THE BEST CORRELATION FACTOR AT SECOND ORDER: FIVE MARGIN COMMENTS

Conventions. Two electrons have a real, normalised spatial function Φ. It is symmetric for a singlet and antisymmetric for a triplet. Units are ħ = m = e²/(4πε) = 1, where m is the electron mass of the model and ε its permittivity. The vector from electron 2 to electron 1 is **r** = **r**₁ − **r**₂, with length r and unit vector **r̂**. Angle brackets denote expectation values in Φ. A prime denotes a derivative with respect to r, unless another variable is named.

The zeroth-order operator is H₀ = Σᵢ[−½∇ᵢ² + v(**r**ᵢ)] with a multiplicative, that is local, potential v. It satisfies H₀Φ = E₀Φ. The perturbation is 1/r, so E₁ = ⟨1/r⟩.

COMMENT 1. WHERE THE KINETIC TERM COMES FROM

Problem. Insert Ψ₁ = f(r)Φ into the Hylleraas functional

J[χ] = ⟨χ|H₀ − E₀|χ⟩ + 2⟨χ|1/r − E₁|Φ⟩

and show that neither v nor any gradient of Φ survives.

Solution. First, what J measures. Let Ψ₁ solve (H₀ − E₀)Ψ₁ = −(1/r − E₁)Φ. Then

J[Ψ₁ + δ] = E₂ + ⟨δ|H₀ − E₀|δ⟩, with E₂ = ⟨Φ|1/r − E₁|Ψ₁⟩.

If Φ has the lowest energy for its exchange symmetry, the last term is not negative and J is an upper bound to E₂.

Now put χ = fΦ. Because v is local, v(fΦ) = f(vΦ), and the potential cancels against E₀ together with the part of the kinetic energy that acts on Φ alone:

(H₀ − E₀)(fΦ) = −½ Σᵢ [Φ∇ᵢ²f + 2∇ᵢf·∇ᵢΦ].

Multiplication by fΦ turns the bracket into a divergence:

fΦ(H₀ − E₀)(fΦ) = −½ Σᵢ f ∇ᵢ·(Φ²∇ᵢf).

Integrate by parts, with functions for which the surface terms vanish. The result is ½ Σᵢ⟨|∇ᵢf|²⟩. Since ∇₁f = f′**r̂** and ∇₂f = −f′**r̂**, each electron contributes ½⟨f′²⟩, and

J[f] = ⟨f′²⟩ + 2⟨(1/r − E₁)f⟩.

Locality entered at one step. A nonlocal operator K in H₀ would add ⟨fΦ|[K, f]|Φ⟩, because K(fΦ) differs from f(KΦ) by that commutator.

COMMENT 2. THE EULER-LAGRANGE EQUATION AND ITS TWO ENDS

Problem. Let P(r) be the normalised distribution of the interelectronic distance, so that ⟨g(r)⟩ = ∫₀^∞ P g dr. Take P > 0 for r > 0, and P proportional to r² or r⁴ at the origin. Find the f that minimises J, and the minimum itself.

Solution. In terms of P,

J[f] = ∫₀^∞ P [f′² + 2(1/r − E₁)f] dr.

Setting the first variation to zero gives

(P f′)′ = P(1/r − E₁).

One integration leaves a constant c in P f′. It has to vanish: near the origin it would give f′ ≈ c/P, and ⟨f′²⟩ would contain the divergent integral of c²/P. Therefore

f′(r) = P(r)⁻¹ ∫₀^r P(s)(1/s − E₁) ds.

The other end takes care of itself. Because E₁ = ⟨1/r⟩, the integral over all s is zero, so P f′ → 0 at infinity. This is the reason why E₁ may not be dropped from the equation.

The sign of f′ follows as well. The integrand is positive for s < 1/E₁ and negative beyond. The integral thus rises from zero and then falls back to zero, which makes f′ positive at every finite r > 0.

To obtain the minimum, multiply the differential equation by f and integrate by parts, for f whose boundary terms vanish:

⟨(1/r − E₁)f⟩ = −⟨f′²⟩, hence J_min = −⟨f′²⟩.

For another factor t = f + η, with η subject to the same boundary condition, the terms linear in η cancel and

J[t] = J_min + ⟨(t′ − f′)²⟩.

So the solution is a minimum, and the energy lost by an imperfect factor is the mean square error of its slope. Adding a constant to f changes nothing, since ⟨1/r − E₁⟩ = 0. The condition ⟨f⟩ = 0 fixes that constant if fΦ is to be orthogonal to Φ.

COMMENT 3. CUSP, CURVATURE AND THE SLATER EXPONENT

Problem. Let P = C r^m (1 + p r + …) at small r. Find f′ through first order in r, and match it to a Slater-type factor. Apply the result to the 1s² state of a two-electron ion with nuclear charge Z and bare-nucleus H₀.

Solution. The integral in Comment 2 starts as

C [r^m/m + (p − E₁) r^(m+1)/(m + 1) + …].

Division by P gives

f′(r) = 1/m − (mE₁ + p) r/[m(m + 1)] + …

If Φ is finite at coalescence, the volume element makes m = 2 and f′(0) = 1/2. If Φ vanishes linearly in **r**, as for a triplet pair, Φ² supplies two more powers. Then m = 4 and f′(0) = 1/4. The variational equation thus yields both cusp values without their being imposed.

The factor t = −e^(−γr)/(mγ) has the slope t′ = (1/m)(1 − γr + …). Agreement through first order requires

γ = (mE₁ + p)/(m + 1).

The form γ = 2E₁/3 for m = 2 therefore needs p = 0. For 1s² this has to be shown, because the density has cusps at the nucleus. With ρ(s) = (Z³/π)e^(−2Zs),

P(r) = 4πr² ∫ ρ(s) ρ(t) d³s, t = |**s** − **r**|.

Use s + t = rξ and s − t = rη, for which d³s = (r³/8)(ξ² − η²) dξ dη dφ. With a = 2Z,

∫ e^(−a(s+t)) d³s = (π/a³)(1 + ar + a²r²/3) e^(−ar),

and therefore

P(r) = (Z³r²/6)(3 + 6Zr + 4Z²r²) e^(−2Zr).

The linear term of the polynomial cancels that of the exponential, so p = 0. The average of 1/r is E₁ = 5Z/8. Hence

f′(r) = 1/2 − 5Zr/24 + … and γ = 5Z/12.

This exponent matches the shape at the origin. It is not the result of minimising J with respect to γ.

COMMENT 4. THE HARMONIC WELL, WHERE f(r)Φ SOLVES THE FULL EQUATION

Problem. Take v = ½ω²r² for each electron. Show that the optimal f gives the full first-order function for the lowest singlet and the lowest triplet, and derive E₂ for the singlet.

Solution. With **R** = (**r**₁ + **r**₂)/2, the sum r₁² + r₂² equals 2R² + r²/2. The singlet function is proportional to exp(−ωR² − ωr²/4). A triplet function carries the additional factor z₁ − z₂. Thus

P ∝ r^m e^(−ωr²/2), with m = 2 or m = 4.

At fixed **R**, ∇₁ − ∇₂ = 2∇_r. The expression for (H₀ − E₀)(fΦ) in Comment 1 becomes

(H₀ − E₀)(fΦ) = −Φ[f″ + (m/r − ωr)f′] = −Φ(P f′)′/P.

By the Euler-Lagrange equation this equals −Φ(1/r − E₁), which is the full first-order equation. So J_min = E₂. For the triplet, the partners with x₁ − x₂ and y₁ − y₂ have the same E₀, but reflection symmetry removes their coupling to Φ through 1/r.

Set r = x√(2/ω). The distribution of x is

w(x) = 2x^m e^(−x²)/Γ((m + 1)/2), and ⟨1/x⟩ = μ = Γ(m/2)/Γ((m + 1)/2).

Hence E₁ = μ√(ω/2). Write f = √(2/ω) G(x). Then f′(r) = dG/dx, and

d/dx (w dG/dx) = w(1/x − μ).

No ω remains, so E₂ = −⟨(dG/dx)²⟩ does not depend on the frequency.

The Laguerre polynomials Lₙ(x²) with upper index α = (m − 1)/2 satisfy d/dx(w dLₙ/dx) = −4n w Lₙ. Their norms are ⟨Lₙ²⟩ = (α + 1)ₙ/n!, where (q)ₙ = q(q + 1)…(q + n − 1). Averaging their generating function with 1/x gives

Σₙ ⟨Lₙ/x⟩ tⁿ = μ(1 − t)^(−1/2), so ⟨Lₙ/x⟩ = μbₙ with bₙ = (1/2)ₙ/n!.

Expand 1/x − μ in the Lₙ, divide each coefficient by −4n to obtain G, and use E₂ = ⟨(1/x − μ)G⟩:

E₂ = −(μ²/4) Σₙ₌₁^∞ bₙ (1/2)ₙ / [n ((m + 1)/2)ₙ].

For m = 2, μ = 2/√π and the ratio (1/2)ₙ/(3/2)ₙ is 1/(2n + 1). Integrals of the series (1 − t)^(−1/2) = Σ bₙtⁿ supply

Σₙ₌₁^∞ bₙ/n = 2 ln 2 and Σₙ₌₁^∞ bₙ/(2n + 1) = π/2 − 1.

Since 1/[n(2n + 1)] = 1/n − 2/(2n + 1),

E₂(singlet) = −(2/π)(1 − π/2 + ln 2) = −0.07789.

COMMENT 5. THE LOWEST TRIPLET PAIR IN THE SAME WELL

Problem. Find f′ and E₂ for the lowest triplet. Then let the well model a semiconductor quantum dot with an assumed effective mass of 0.1 electron masses, an assumed relative permittivity of 10 and a given level spacing ħω = 30 meV. Compute the triplet-singlet gap through second order, and the part of the triplet E₂ that the matched Slater-type factor recovers.

Solution. Now m = 4 and μ = 4/(3√π), so

E₁(triplet) = (2/3)√(2ω/π),

two thirds of the singlet value √(2ω/π). The integral of Comment 2 is elementary apart from an error function:

f′ = x⁻⁴ [½e^(x²) erfc x − ½(1 + x²) + (x + 2x³/3)/√π], x = r√(ω/2).

The powers below x⁴ in the bracket cancel, which leaves f′ = 1/4 − E₁r/5 + …, in agreement with Comment 3 for p = 0.

In the energy series, (1/2)ₙ/(5/2)ₙ = 3/[(2n + 1)(2n + 3)], and

3/[n(2n + 1)(2n + 3)] = 1/n − 3/(2n + 1) + 1/(2n + 3).

One further sum is needed. With t = y²,

Σₙ₌₀^∞ bₙ/(2n + 3) = ∫₀¹ y²(1 − y²)^(−1/2) dy = π/4,

from which the n = 0 term, 1/3, is subtracted. Collecting the pieces,

E₂(triplet) = −(4/(9π))(8/3 − 5π/4 + 2 ln 2) = −0.01782.

This is 0.229 of the singlet value.

For the dot, the energy unit is the hartree times the mass ratio divided by the squared permittivity, 27.2 meV. The length unit is the Bohr radius times the permittivity divided by the mass ratio, 5.29 nm. The model then gives:

Singlet: E₀ = 3ħω, E₁ = 22.8 meV, E₂ = −2.12 meV.
Triplet: E₀ = 4ħω, E₁ = 15.2 meV, E₂ = −0.485 meV.

The gap is

ħω − (1/3)√(2ω/π) + E₂(triplet) − E₂(singlet),

with each term converted to the same unit. Its value is 24.0 meV. First order narrows the gap, because the singlet has the larger repulsion. Second order widens it, because the singlet is lowered more. The second-order shift of the gap, 1.63 meV, stays the same when ħω is changed at fixed mass and permittivity.

The matched Slater-type factor has t′ = ¼e^(−γr) with γ = 4E₁/5, which corresponds to a decay length 1/γ = 11.8 nm. Its functional value is J[t] = −0.01705, or 95.7 percent of E₂(triplet). By Comment 2, the missing part is ⟨(t′ − f′)²⟩. In the scaled variable, γr = (4μ/5)x, so this percentage is also independent of ω.

The scaled distance x = r√(ω/2) is the variable against which the optimal slope f′ and the matched slope t′ are plotted for the lowest triplet, with m = 4 and γ = 4E₁/5 held fixed. Both curves leave the origin from 1/4 with the same tangent, but t′ then falls too fast. At the most probable distance, x = √2, it has 81 percent of the optimal slope.

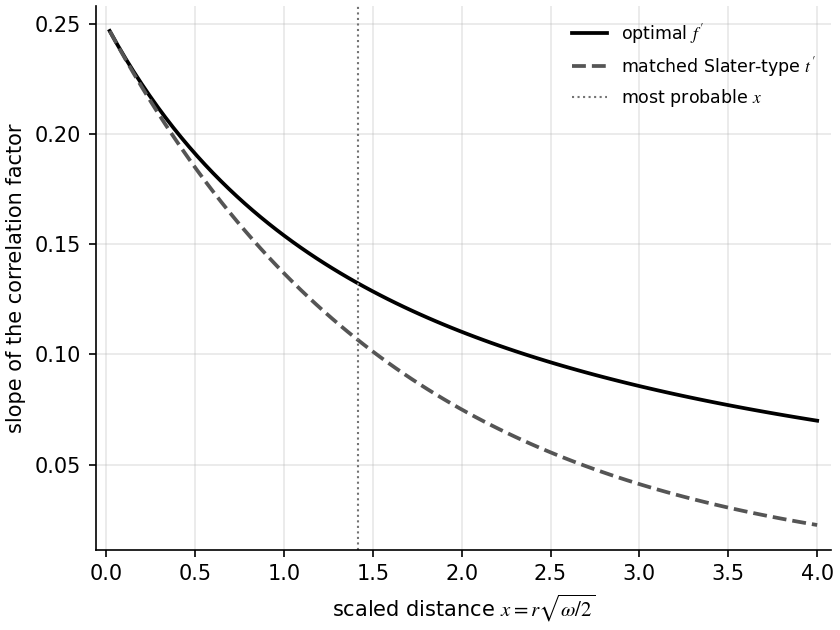

